# The quantisation condition of multichannel quantum defect theory and the Lu–Fano plot

## 1. Premises and conventions

I consider an atom made of a singly charged core and one excited electron, and I look for its bound levels when several Rydberg series interact. I use atomic units and an infinitely heavy nucleus, so that $\mathrm{Ry}=1/2$. A prime denotes a derivative with respect to the radius $r$, and a dot a derivative with respect to the total energy $E$ at fixed $r$. I write the Wronskian as $\{u,v\}=uv'-u'v$.

**P1.** The Hamiltonian is the nonrelativistic kinetic energy plus a real, symmetric potential. I fix the total angular momentum and the parity, and I take real wavefunctions.

**P2.** There is a radius $r_0$ beyond which at most one electron is found. I call the region with all electrons inside $r_0$ the inner region. Outside it the wavefunction is a sum over $N$ channels,

$$\Psi=\sum_{i=1}^{N}\Phi_i\,\frac{u_i(r)}{r}. \tag{1}$$

Each $\Phi_i$ contains a core state of energy $I_i$, which is the ionisation limit of the channel, and the spin and angular function of the outer electron, whose orbital angular momentum is $l_i$. The $\Phi_i$ are orthonormal. I absorb antisymmetrisation into their normalisation, so that channel $i$ contributes $u_i^2\,dr$ to the norm.

**P3.** For $r>r_0$ the outer electron moves in the potential $-1/r$, and the channels are uncoupled:

$$u_i''+\left[2(E-I_i)+\frac{2}{r}-\frac{l_i(l_i+1)}{r^2}\right]u_i=0. \tag{2}$$

**P4.** All channels are closed, $E<I_i$. I define the effective quantum numbers $\nu_i$ by

$$E=I_i-\frac{\mathrm{Ry}}{\nu_i^2},\qquad\text{so that}\qquad \dot\nu_i=\nu_i^3, \tag{3}$$

and I restrict the energy to a window in which $\nu_i>l_i$.

**P5.** At each energy there are $N$ independent solutions that are regular in the inner region and smooth in $E$. Their coefficient matrix $A$, defined in Section 3, is invertible.

**P6.** The reaction matrix $K$, also defined in Section 3, does not depend on $E$ within the window. I first use this premise at the end of Section 5.

## 2. A pair of Coulomb functions

I drop the channel index in this section. The substitution $z=2r/\nu$ turns (2) into Whittaker's equation,

$$\frac{d^2u}{dz^2}+\left[-\frac14+\frac{\nu}{z}-\frac{l(l+1)}{z^2}\right]u=0 .$$

Its solution $M=M_{\nu,l+1/2}(z)$ behaves as $z^{l+1}$ at the origin. Its solution $W=W_{\nu,l+1/2}(z)$ decays as $z^{\nu}e^{-z/2}$, and any solution independent of $W$ grows exponentially. I use two standard properties of these functions. The first is their Wronskian,

$$M\frac{dW}{dz}-W\frac{dM}{dz}=-\frac{(2l+1)!}{\Gamma(l+1-\nu)} .$$

The second is that for an integer $\nu=n>l$ they are proportional:

$$W=(-1)^{n-l-1}\frac{(n+l)!}{(2l+1)!}\,M .$$

I define a regular function $f$ and a decaying function $P$ by

$$f=\sqrt{\frac{\nu\,\Gamma(\nu+l+1)}{\Gamma(\nu-l)}}\;\frac{M}{(2l+1)!},\qquad P=(-1)^{l+1}\sqrt{\frac{\nu}{\Gamma(\nu+l+1)\,\Gamma(\nu-l)}}\;W. \tag{4}$$

Both are real, because $\nu>l$ by P4. With $dz/dr=2/\nu$ and the reflection formula $\Gamma(x)\Gamma(1-x)=\pi/\sin\pi x$, their Wronskian is

$$\{f,P\}=\frac{2(-1)^l}{\Gamma(\nu-l)\,\Gamma(l+1-\nu)}=\frac{2}{\pi}\sin\pi\nu. \tag{5}$$

At $\nu=n$ the second property gives $P=(-1)^nf$, so $f$ and $P$ are not a basis there. I therefore introduce

$$g=\frac{P-f\cos\pi\nu}{\sin\pi\nu}.$$

The numerator is analytic in $\nu$ and vanishes at each integer in the window, where the denominator has a simple zero. Hence $g$ extends smoothly through the integers. From this definition and (5),

$$P=f\cos\pi\nu+g\sin\pi\nu,\qquad \{f,g\}=\frac{2}{\pi}. \tag{6}$$

The Wronskian does not vanish, so $f$ and $g$ are a basis at every energy of the window.

## 3. The reaction matrix and its symmetry

I take two solutions $\Psi$ and $\tilde\Psi$, regular in the inner region, with energies $E$ and $\tilde E$. They satisfy $\tilde\Psi H\Psi-\Psi H\tilde\Psi=(E-\tilde E)\Psi\tilde\Psi$. When I integrate this over the inner region, the potential cancels by P1, and Green's theorem turns the kinetic term into a surface integral at $r_0$. On that surface (1) holds and the $\Phi_i$ are orthonormal, so

$$(E-\tilde E)\int_{\rm in}\Psi\tilde\Psi\,d\tau=\frac12\sum_i\{u_i,\tilde u_i\}_{r_0}. \tag{7}$$

I label the $N$ solutions of P5 by $j$ and expand their outer parts in the Coulomb basis, $u_{ij}=f_iA_{ij}-g_iB_{ij}$. Recombining them with $A^{-1}$ gives solutions of the form

$$u_{ij}=f_i\,\delta_{ij}-g_iK_{ij},\qquad K=BA^{-1}. \tag{8}$$

This defines the real matrix $K$ and fixes its sign convention.

Next I apply (7) to two of these solutions, $j$ and $k$, at the same energy. The left side is zero, and (6) gives

$$0=\sum_i\{u_{ij},u_{ik}\}=\frac{2}{\pi}\left(K_{kj}-K_{jk}\right).$$

Thus $K$ is symmetric.

## 4. The quantisation condition

A general solution that is regular in the inner region is a combination of the solutions (8) with a coefficient vector $a$:

$$u_i=a_if_i-(Ka)_i\,g_i. \tag{9}$$

For a bound state no channel may grow at large $r$. Each $u_i$ must therefore be a multiple of the decaying function,

$$u_i=Z_iP_i=Z_i\,(c_if_i+s_ig_i),\qquad c_i=\cos\pi\nu_i,\quad s_i=\sin\pi\nu_i. \tag{10}$$

This equation defines the channel amplitudes $Z_i$, which refer to the normalisation (4). I collect the $c_i$ and $s_i$ into diagonal matrices $C$ and $S$. Since $f_i$ and $g_i$ are independent, I can compare their coefficients in (9) and (10):

$$a=CZ,\qquad Ka=-SZ. \tag{11}$$

Eliminating $a$ leaves

$$(KC+S)\,Z=0,\qquad D\equiv\det(KC+S)=0. \tag{12}$$

Conversely, let $Z\neq0$ solve (12), and set $a=CZ$. Then (11) holds. The vector $a$ is not zero, since $CZ=SZ=0$ together with $C^2+S^2=1$ would force $Z=0$. So (12) is necessary and sufficient for a bound level.

Where no $c_i$ vanishes, I can write $KC+S=(K+SC^{-1})\,C$ and divide by $\det C$. The condition becomes

$$\boxed{\det\left[K_{ij}+\tan(\pi\nu_i)\,\delta_{ij}\right]=0,\qquad E=I_i-\frac{\mathrm{Ry}}{\nu_i^2}.} \tag{13}$$

If some $\nu_i$ is a half-integer, I use the form (12), which has no poles.

For one channel I put $K=\tan\pi\mu$. Then (12) reads $\sin\pi(\nu+\mu)=0$, so $\nu=n-\mu$ and $E=I-\mathrm{Ry}/(n-\mu)^2$. With the sign chosen in (8), $\mu$ is therefore the quantum defect of the Rydberg formula.

## 5. Norm and channel weights

I obtain the norm from surface terms at $r_0$. In (7) I take for $\tilde\Psi$ the solution (9) with the same vector $a$ at the energy $\tilde E=E+\delta$. To first order $\{u_i,\tilde u_i\}=\delta\,\{u_i,\dot u_i\}$, so the limit $\delta\to0$ gives

$$\int_{\rm in}\Psi^2\,d\tau=-\frac12\sum_i\{u_i,\dot u_i\}_{r_0}. \tag{14}$$

In the outer region, (2) implies $\{P_i,\tilde P_i\}'=2(E-\tilde E)P_i\tilde P_i$. I integrate this from $r_0$ to infinity, where both functions vanish, and take the same limit:

$$\int_{r_0}^{\infty}P_i^2\,dr=\frac12\{P_i,\dot P_i\}_{r_0}. \tag{15}$$

Both expressions contain the energy derivatives of the basis functions. I abbreviate these as

$$h_i=c_i\dot f_i+s_i\dot g_i,\qquad q_i=-\frac12\{P_i,h_i\}_{r_0}.$$

**Outer part.** Differentiating (6) with $\dot\nu_i=\nu_i^3$ gives

$$\dot P_i=h_i+\pi\nu_i^3\,(c_ig_i-s_if_i).$$

The Wronskian of $P_i$ with the last bracket is $(c_i^2+s_i^2)\{f_i,g_i\}=2/\pi$. Equation (15) then becomes

$$\int_{r_0}^{\infty}u_i^2\,dr=Z_i^2\,(\nu_i^3-q_i). \tag{16}$$

**Inner part.** I differentiate (9) at fixed $a$ and afterwards insert (11), which gives $\dot u_i=Z_ih_i-(\dot Ka)_i\,g_i$. I also have $\{u_i,g_i\}=2a_i/\pi$. Equation (14) then becomes

$$\int_{\rm in}\Psi^2\,d\tau=\sum_iZ_i^2q_i+\frac1\pi\,a^{T}\dot Ka. \tag{17}$$

When I add (17) to the sum of (16) over the channels, the $q_i$ cancel, and $r_0$ drops out with them:

$$\langle\Psi|\Psi\rangle=\sum_i\nu_i^3Z_i^2+\frac1\pi\,a^{T}\dot Ka. \tag{18}$$

From here on I use P6, which removes the last term. The inner integral is then a sum of one term $Z_i^2q_i$ for each channel. I define the weight of a channel as its outer integral plus its own inner term, divided by the norm:

$$\boxed{w_i=\frac{\nu_i^3Z_i^2}{\sum_j\nu_j^3Z_j^2}.} \tag{19}$$

The weights are non-negative and add up to one. By (16), the probability of finding the electron beyond $r_0$ in channel $i$ is $w_i(1-q_i/\nu_i^3)$.

## 6. A differential relation among the $\nu_i$

With $K$ constant, $D$ depends on the energy through the $\nu_i$ alone. I now treat the $\nu_i$ as independent variables and move along a smooth path on which $D=0$. I take a point where the null space of $KC+S$ is one-dimensional. Near it I can choose $Z$ as a nonzero column of the adjugate matrix, so $Z$ varies smoothly.

The vector $a$ is a left null vector of the same matrix. Indeed, the symmetry of $K$ and (11) give

$$a^T(KC+S)=(Ka)^TC+a^TS=-Z^TSC+Z^TCS=0 .$$

I differentiate $(KC+S)Z=0$ along the path and multiply from the left by $a^T$. The term containing $dZ$ vanishes, which leaves

$$(Ka)^T\,dC\,Z+a^T\,dS\,Z=0 .$$

Here $dc_i=-\pi s_i\,d\nu_i$ and $ds_i=\pi c_i\,d\nu_i$. By (11) the first term is $\pi\sum_is_i^2Z_i^2\,d\nu_i$ and the second is $\pi\sum_ic_i^2Z_i^2\,d\nu_i$. Their sum gives

$$\sum_iZ_i^2\,d\nu_i=0. \tag{20}$$

This relation provides a second route to the weights. If I shift the limits at fixed $K$, (3) gives $d\nu_i=\nu_i^3(dE-dI_i)$. Inserting this in (20) and solving for $dE$, I find

$$dE=\sum_iw_i\,dI_i,\qquad\text{that is,}\qquad \frac{\partial E}{\partial I_i}=w_i. \tag{21}$$

The weight (19) is thus the fraction of a shift of limit $i$ that the level follows.

## 7. Two limits: the Lu–Fano curve

I let channel 1 converge to $I_1$ and channels $2,\dots,N$ to a common limit $I_2>I_1$. The upper channels then share one effective quantum number $\nu_2$, and $D(\nu_1,\nu_2)=0$ is a curve in a plane.

**Periodicity.** Replacing $\nu_1$ by $\nu_1+1$ reverses the sign of the first column of $KC+S$. Replacing $\nu_2$ by $\nu_2+1$ reverses the signs of the other columns. In both cases $D$ changes at most by a sign, so the curve is periodic modulo 1 in each variable. I define the Lu–Fano plot as the graph of $-\nu_1$ modulo 1 against $\nu_2$ modulo 1. All levels of the window lie on this one curve in the unit square.

**Slope.** Where $Z_1\neq0$, equation (20) gives

$$\boxed{\frac{d\nu_1}{d\nu_2}=-\frac{Z_2^2+\dots+Z_N^2}{Z_1^2}.} \tag{22}$$

For two channels this is $d\nu_1/d\nu_2=-Z_2^2/Z_1^2$. If several channels also converge to $I_1$, the same step replaces $Z_1^2$ by the sum over those channels. Since the plot shows $-\nu_1$, its slope is non-negative.

**Levels.** A level has one total energy, so (3) ties the two variables together:

$$\frac1{\nu_2^2}=\frac1{\nu_1^2}+\Delta,\qquad \Delta=\frac{I_2-I_1}{\mathrm{Ry}}. \tag{23}$$

The levels are the intersections of this energy line with the curve $D=0$. The matrix $K$ fixes the curve, and the separation of the limits fixes the line.

**Weights from the slope.** Combining (19) with (22), I obtain

$$\frac{w_2+\dots+w_N}{w_1}=-\left(\frac{\nu_2}{\nu_1}\right)^3\frac{d\nu_1}{d\nu_2}, \tag{24}$$

where the derivative is taken along the curve $D=0$. Along the energy line (23) the slope is $\nu_1^3/\nu_2^3$. The weight ratio is therefore the magnitude of the ratio of the two slopes at the intersection.

## 8. The curve in explicit form

In the block of the upper channels, $C$ and $S$ are multiples of the unit matrix. An orthogonal transformation of these channels leaves $C$, $S$ and $Z_2^2+\dots+Z_N^2$ unchanged, so I use one to diagonalise the upper block of $K$. I call its eigenvalues $\kappa_\alpha$ and the transformed couplings to channel 1 $k_\alpha$, with $\alpha=2,\dots,N$. For this section I add the premise that the $\kappa_\alpha$ are distinct and that no $k_\alpha$ is zero.

With $d_\alpha=\kappa_\alpha c_2+s_2$, the rows of (12) read

$$(K_{11}c_1+s_1)Z_1+c_2\sum_\alpha k_\alpha Z_\alpha=0,\qquad k_\alpha c_1Z_1+d_\alpha Z_\alpha=0. \tag{25}$$

Suppose that $Z_1=0$. Then $d_\alpha Z_\alpha=0$ for each $\alpha$. At most one $d_\alpha$ vanishes at a given $\nu_2$, and $c_2\neq0$ when it does, so the first row removes the one remaining amplitude. Hence $Z_1\neq0$ for every nonzero solution. The null space is also one-dimensional, because two independent solutions could be combined into one with $Z_1=0$. The conditions for (22) therefore hold along the whole curve.

Solving the second row of (25) for $Z_\alpha$ and inserting the result in the first gives

$$\frac{Z_\alpha}{Z_1}=-\frac{k_\alpha c_1}{d_\alpha},\qquad -\tan\pi\nu_1=K_{\rm eff}(\nu_2)\equiv K_{11}-\sum_\alpha\frac{k_\alpha^2\,c_2}{d_\alpha}. \tag{26}$$

I define $\mu(\nu_2)$ as a continuous branch of $\tan\pi\mu=K_{\rm eff}$. The curve is then

$$\nu_1+\mu(\nu_2)=m,\qquad m\ \text{an integer}, \tag{27}$$

so the ordinate of the Lu–Fano plot is the quantum defect $\mu$ modulo 1. The derivative of $c_2/d_\alpha$ with respect to $\nu_2$ is $-\pi/d_\alpha^2$, and therefore

$$\frac{d\mu}{d\nu_2}=\frac{1}{1+K_{\rm eff}^2}\sum_\alpha\frac{k_\alpha^2}{d_\alpha^2}>0. \tag{28}$$

This agrees with (22), because $c_1^2=1/(1+K_{\rm eff}^2)$ on the curve. At a zero of $d_\alpha$ the derivative has the finite positive limit $1/(k_\alpha c_2)^2$.

I draw two consequences. First, each $d_\alpha$ has one zero per period, at $\tan\pi\nu_2=-\kappa_\alpha$, which is where channel $\alpha$ would have a level if it were uncoupled from channel 1. Between successive zeros $K_{\rm eff}$ rises from $-\infty$ to $+\infty$, so $\mu$ rises by one for each such perturber and by $N-1$ per period. Second, $\nu_1+\mu$ increases strictly along the energy line (23). Each integer $m$ within its range therefore labels one level.

The condition (13) rests on P1–P5. The weights (19), the periodicity and the slope (22) need P6 as well, and (25)–(28) need the added premise of this section.

## 9. Illustration: a model of Ca 4snd perturbed by 3dns and 3dnd

I take a three-channel model of even-parity $^1D_2$ levels. Channel 1 is 4snd ($l_1=2$), channel 2 is 3dns ($l_2=0$), and channel 3 is 3dnd ($l_3=2$). The model has no fine structure, so channels 2 and 3 share the 3d limit. All parameters are assumed, and the results belong to the model, not to the real atom.

I assume a separation $I_2-I_1$ of 1.7 eV, which gives $\Delta$ = 0.1249. The assumed elements of the reaction matrix are:

- diagonal: $K_{11}$ = 0.2, $K_{22}$ = 1.5, $K_{33}$ = −1.5;
- off-diagonal: $K_{12}$ = 0.4, $K_{13}$ = 0.5, $K_{23}$ = 0.

The upper block is already diagonal, so $\kappa_\alpha=K_{\alpha\alpha}$ and $k_\alpha=K_{1\alpha}$.

I choose the window from $\nu_1$ = 3.5 to $\nu_1$ = 12.5. By (23), $\nu_2$ then runs from 2.200 to 2.759, so P4 holds. The window contains one zero of $d_3$, the 3dnd perturber, at $\nu_2$ = 2.313 or $\nu_1$ = 4.02. It also contains one zero of $d_2$, the 3dns perturber, at $\nu_2$ = 2.687 or $\nu_1$ = 8.59.

I fix the branch of $\mu$ by taking the principal value of the arctangent at the lower edge and adding one at each pole of $K_{\rm eff}$. The sum $\nu_1+\mu$ then rises from 3.635 to 14.505, so there are eleven levels, $m=4,\dots,14$. The uncoupled 4snd channel, with the constant defect 0.0628, has nine levels in the same window. The two perturbers account for the difference.

I solve (12) together with (23) for $\nu_1$. The amplitudes follow from (26), the slope from (22) and the weights from (19).

| $m$ | $I_1-E$ (meV) | $\nu_1$ | $\nu_2$ | $\mu$ | $-d\nu_1/d\nu_2$ | $w_1$ (4snd) | $w_2$ (3dns) | $w_3$ (3dnd) |
|---|---|---|---|---|---|---|---|---|
| 4 | 947.9 | 3.789 | 2.267 | 0.211 | 2.33 | 0.667 | 0.005 | 0.328 |
| 5 | 782.2 | 4.171 | 2.341 | 0.829 | 7.23 | 0.439 | 0.004 | 0.558 |
| 6 | 553.9 | 4.956 | 2.457 | 1.044 | 0.50 | 0.942 | 0.013 | 0.045 |
| 7 | 388.7 | 5.917 | 2.552 | 1.083 | 0.43 | 0.967 | 0.021 | 0.012 |
| 8 | 287.6 | 6.878 | 2.616 | 1.122 | 0.97 | 0.949 | 0.045 | 0.005 |
| 9 | 224.0 | 7.793 | 2.659 | 1.207 | 4.12 | 0.859 | 0.139 | 0.002 |
| 10 | 186.7 | 8.536 | 2.685 | 1.464 | 19.13 | 0.627 | 0.373 | 0 |
| 11 | 160.8 | 9.198 | 2.704 | 1.802 | 11.70 | 0.771 | 0.228 | 0.001 |
| 12 | 134.3 | 10.066 | 2.724 | 1.934 | 3.71 | 0.931 | 0.067 | 0.001 |
| 13 | 112.0 | 11.022 | 2.740 | 1.978 | 1.86 | 0.972 | 0.027 | 0.001 |
| 14 | 94.5 | 12.002 | 2.754 | 1.998 | 1.23 | 0.985 | 0.014 | 0.001 |

The columns $\nu_2$ and $\mu$, each taken modulo 1, are the coordinates of the levels in the Lu–Fano plot.

As $\nu_2$ runs through one period at the assumed $K$, the defect $\mu$ rises by two, in one step at each perturber. I plot this continuous branch, which becomes the Lu–Fano curve when reduced modulo 1, together with the eleven levels and the constant defect 0.0628 of the uncoupled 4snd channel. Levels 4 and 5 lie on the 3dnd step and levels 9 to 11 on the steeper 3dns step, while levels 6 to 8, on the plateau between them, are almost pure 4snd.

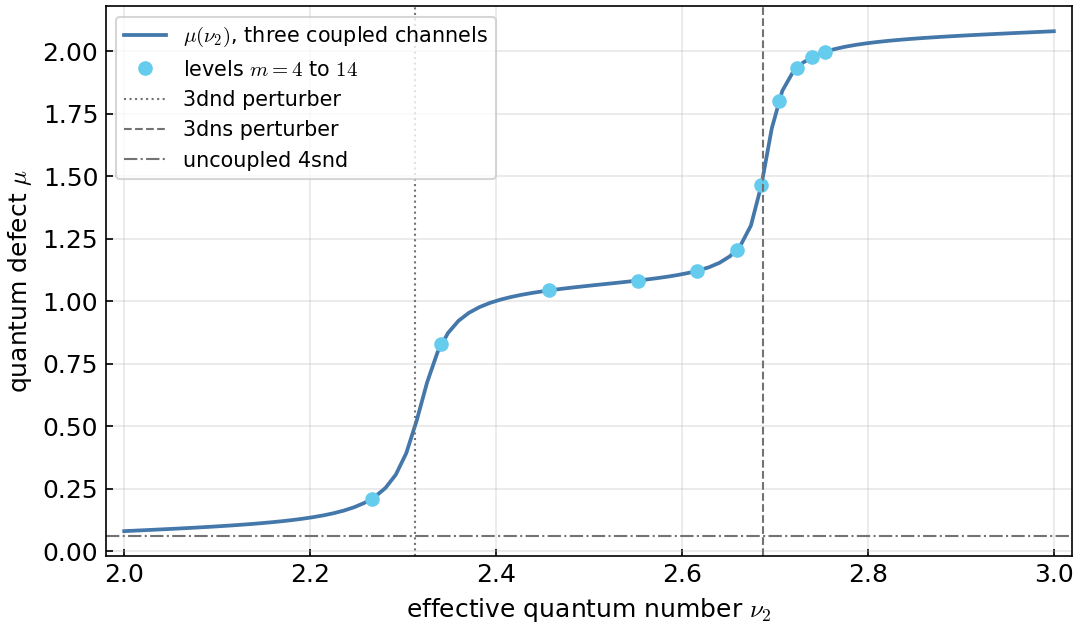

The 3dnd weights of levels 4 and 5 add up to 0.89, and level 5 has more than half of its weight in that channel. The 3dns weights of levels 9, 10 and 11 add up to 0.74. The largest 3dns weight belongs to level 10 and is below one half, so no level of the window is mainly 3dns.

Level 10 lies on a steeper part of the curve than level 5, yet it has less weight in the upper channels. The factor $(\nu_2/\nu_1)^3$ in (24) reverses the order: it is 0.177 for level 5 and 0.0311 for level 10.

For level 10 I evaluate the upper weight in two further ways. Implicit differentiation of the determinant gives $-d\nu_1/d\nu_2$ = 19.13, which (24) converts into $w_2+w_3$ = 0.3733. Shifting $I_2$ up and down by 0.01 meV and solving (12) again gives the central difference $\partial E/\partial I_2$ = 0.3733, the same weight, as (21) requires.